# An exponential window and the substrate echo

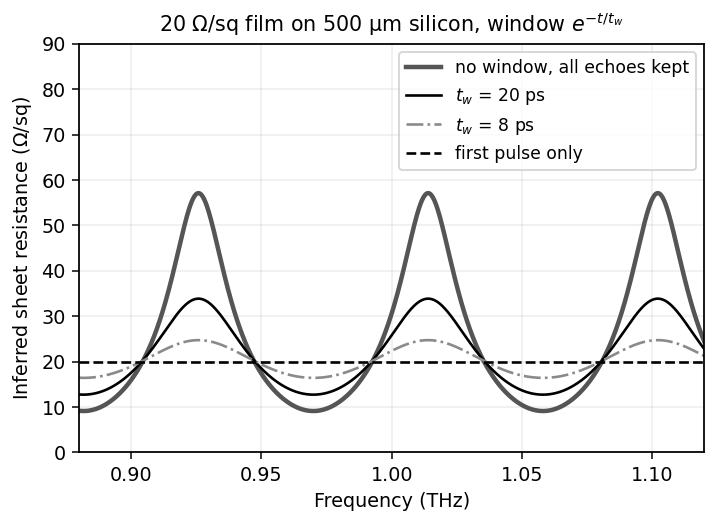

**The claim:** "If the window's time constant is shorter than the echo delay, the echo is gone from the result."

**Where it fails:** the grey dash-dotted curve.

The curves are calculated for terahertz transmission through a thin metal film on silicon. The spectrum of the coated wafer is divided by that of a bare one, and the amplitude ratio $T$ is converted to sheet resistance through $R_s \propto T/(1-T)$. This conversion assumes that only the first transmitted pulse is present. Light bouncing once inside the wafer arrives later and breaks that assumption.

The delay can be read from the plot. Measure the spacing between neighbouring peaks and take its reciprocal: it comes to just over 11 ps. The 8 ps window therefore meets the condition in the claim, yet its curve still swings visibly about the dashed line.

An exponential has no edge. At 11.3 ps it multiplies the first echo by $e^{-11.3/8}\approx0.24$. Before windowing, that echo is $+0.298$ of the first pulse for the bare wafer and $-0.386$ for the coated one; afterwards, about $+0.07$ and $-0.09$. Because the signs are opposite, the two errors reinforce each other in the ratio. Where the fringe is highest, $T$ is too large by a factor of

$$\frac{1+0.07}{1-0.09}\approx1.18,$$

and the conversion to $R_s$ stretches this further. Compare the dash-dotted peaks with the dashed line to see by how much.

The setting $t_w$ thus controls the height of the fringes, while the wafer fixes their spacing: the peaks of all three oscillating curves line up. Reducing the first echo to 1% of its strength would take $t_w\approx11.3/\ln 100\approx2.5$ ps, which also suppresses most of any useful signal arriving after 5 ps. A sharp cut just before the echo keeps that signal at full weight and, if the first pulse has died away by then, gives the dashed line.